# Mean wire length of a randomly placed square gate array

Take $n^2$ gates on an $n\times n$ array of sites, $n\ge 2$, with the same pitch $p$ along rows and columns. Each site holds one gate. A net joins two different gates, and its length is measured from site centre to site centre along a shortest Manhattan route. If the gates are assigned to the sites uniformly at random, the expected length of every net is

$$\boxed{\;\langle L\rangle=\frac{2n}{3}\,p\;}$$

For a 16 by 16 mesh of processor tiles at 1 mm pitch, with the tiles in the role of the gates, this gives 10.667 mm.

## What is averaged

A site has a column number $x$ and a row number $y$, both running from 1 to $n$. Two sites are separated by

$$d=|x_1-x_2|+|y_1-y_2|$$

pitches. A uniformly random placement gives each of the $(n^2)!$ assignments of gates to sites the same probability. For two chosen gates, $(n^2-2)!$ of these assignments put them on a prescribed ordered pair of distinct sites. Each such pair of sites therefore has probability

$$\frac{(n^2-2)!}{(n^2)!}=\frac{1}{n^2(n^2-1)}.$$

The expected length of one net is thus the plain average of $d$ over all pairs of distinct sites, times $p$. Expectations add even when the lengths of different nets are correlated, so the mean length over any fixed list of two-terminal nets has the same expected value. The pattern of connections drops out.

What remains is to show that the average of $d$ is $2n/3$. Two derivations follow.

## Derivation 1: count the crossings of cut lines

Draw a vertical line between columns $j$ and $j+1$, for each $j=1,\dots,n-1$. A shortest route never reverses its horizontal direction. It therefore crosses each line that separates its two ends once, and crosses no other vertical line. Its horizontal length in pitches equals its number of crossings.

**Step 1: load on one line.** There are $jn$ sites to the left of line $j$ and $(n-j)n$ to the right. The number of unordered site pairs separated by the line is

$$C_j=jn\cdot(n-j)n=n^2\,j(n-j).$$

**Step 2: sum over the lines.** With the standard sums of integers and of squares,

$$\sum_{j=1}^{n-1}j(n-j)=\frac{n^2(n-1)}{2}-\frac{(n-1)n(2n-1)}{6}=\frac{n(n^2-1)}{6}.$$

The total horizontal length over all pairs is therefore $n^3(n^2-1)/6$ pitches.

**Step 3: add the vertical part.** Exchanging rows and columns maps the array onto itself, so the vertical total is the same. Together,

$$S=\frac{n^3(n^2-1)}{3}.$$

**Step 4: divide by the number of pairs.** There are $P=n^2(n^2-1)/2$ unordered pairs of distinct sites, and

$$\langle d\rangle=\frac{S}{P}=\frac{n^3(n^2-1)/3}{n^2(n^2-1)/2}=\frac{2n}{3}.$$

For the tile mesh, $S$ is 348160 pitches and $P$ is 32640 pairs. Their ratio is 10.667 pitches.

This route also gives the wiring demand at each line. The probability that a given net crosses line $j$ is

$$\frac{C_j}{P}=\frac{2j(n-j)}{n^2-1}.$$

In the tile mesh it is 0.502 at the central line and 0.118 at the line next to an edge column.

The line number $j$ runs across the tile mesh in the plot of this crossing probability, with $n$ = 16 held fixed. The points are the actual cut lines, and the curve through them is the formula continued between integers. The demand is symmetric about the central line, where it peaks, and it falls ever more steeply towards the edges.

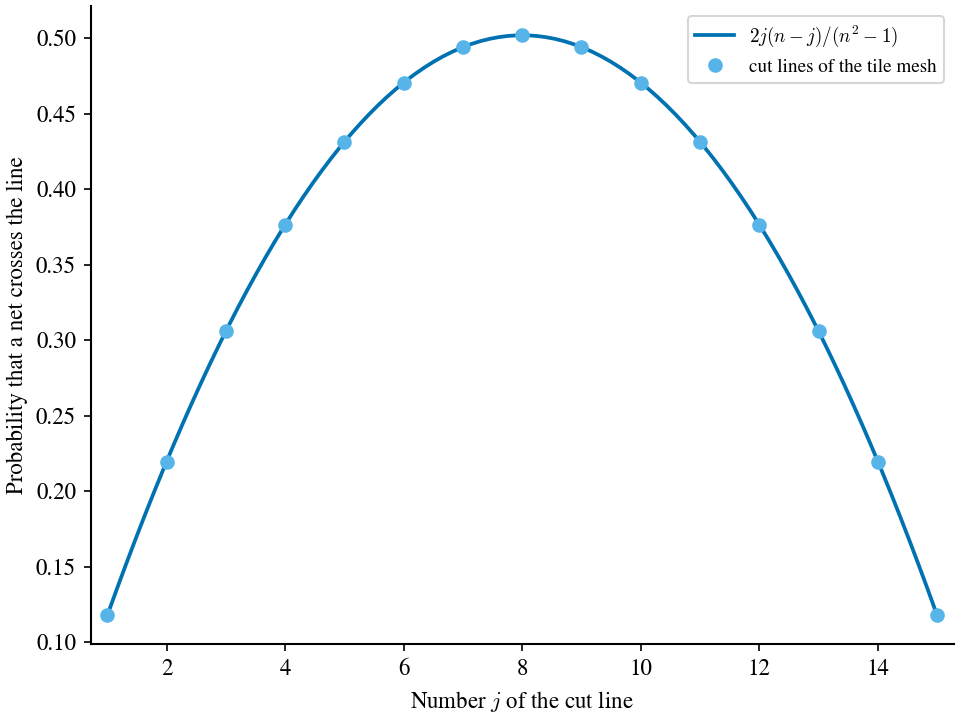

## Derivation 2: condition on the columns and use equal gaps

This route follows one random pair of sites and needs no sum over cut lines.

**Step 1: probability of different columns.** Fix the first site. Of the $n^2-1$ sites left for the second, $n-1$ lie in the same column and $n^2-n$ lie in other columns. Hence

$$\Pr(x_1\ne x_2)=\frac{n^2-n}{n^2-1}=\frac{n}{n+1}.$$

**Step 2: the column pair is uniform.** Suppose that the columns differ, and call the smaller number $a$ and the larger $b$. Each choice $a<b$ arises from $n^2$ unordered site pairs, because the row in each column is free. All choices of $a$ and $b$ are therefore equally likely.

**Step 3: mean separation of different columns.** Define three gaps,

$$g_1=a,\qquad g_2=b-a,\qquad g_3=n+1-b.$$

They are positive integers with

$$g_1+g_2+g_3=n+1.$$

Conversely, each ordered triple of positive integers with this sum fixes one pair, through $a=g_1$ and $b=g_1+g_2$. All such triples are thus equally likely. Permuting the entries of a triple gives another triple of the same set, so the three gaps have the same mean. Since the means add to $n+1$,

$$\langle b-a\rangle=\langle g_2\rangle=\frac{n+1}{3}.$$

**Step 4: combine.** Pairs in the same column contribute zero horizontal length. Therefore

$$\langle|x_1-x_2|\rangle=\frac{n}{n+1}\cdot\frac{n+1}{3}=\frac{n}{3}.$$

Exchanging rows and columns gives $\langle|y_1-y_2|\rangle=n/3$, and the sum is again

$$\langle d\rangle=\frac{2n}{3}.$$

For the tile mesh, two distinct tiles lie in different columns with probability 0.941. Given that they do, their mean column separation is 5.67 pitches. The product is 5.33 pitches per direction.

## What each route assumes

Both routes share three premises: the two sites are distinct, all pairs of distinct sites have equal weight, and the array is square with equal pitches. They use these premises differently.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Object followed | all pairs at one cut line | one random pair |
| Geometric input | a shortest route crosses each separating line once | length is the sum of column and row separations |
| Probabilistic input | equal weights, used as a count of pairs | equal weights, used for conditioning and for exchanging gaps |
| Algebraic input | sums of integers and squares | three equal means with a known total |
| Additional output | crossing probability at each line | probability of different columns |

**Distinct sites.** If both ends are instead drawn independently from all sites, coincident ends enter with length zero. They have probability $1/n^2$, so the mean becomes

$$\left(1-\frac{1}{n^2}\right)\frac{2n}{3}=\frac{2(n^2-1)}{3n}.$$

For the tile mesh this is 10.625 mm instead of 10.667 mm.

**Shortest routes.** A route with detours on the grid still has to cross every separating line at least once. Derivation 1 then turns into a lower bound: under the same random placement, the expected routed length is at least $2np/3$.

**Square shape.** For $q$ columns and $r$ rows at equal pitch, the counting of Derivation 1 gives

$$\langle d\rangle=\frac{r^2\,q(q^2-1)/6+q^2\,r(r^2-1)/6}{qr(qr-1)/2}=\frac{r(q^2-1)+q(r^2-1)}{3(qr-1)}.$$

The last numerator factors as $(qr-1)(q+r)$, so

$$\langle d\rangle=\frac{q+r}{3},$$

which returns $2n/3$ for $q=r=n$.

**Random placement.** The result is an expected value over placements, and a particular placement can lie on either side of it. Take a netlist that joins gates in the pattern of a nearest-neighbour mesh. Placed in that pattern, every net is one pitch long, or 1 mm for the tiles. Placed at random, the same netlist has an expected mean length of 10.667 mm. In the other direction, a netlist with a single net whose ends sit at opposite corners has length $2(n-1)p$, which is 30.0 mm for the tile mesh. The value $2np/3$ is therefore an expected value for uniformly random placement, and it is not a bound on the length that a chosen placement can produce.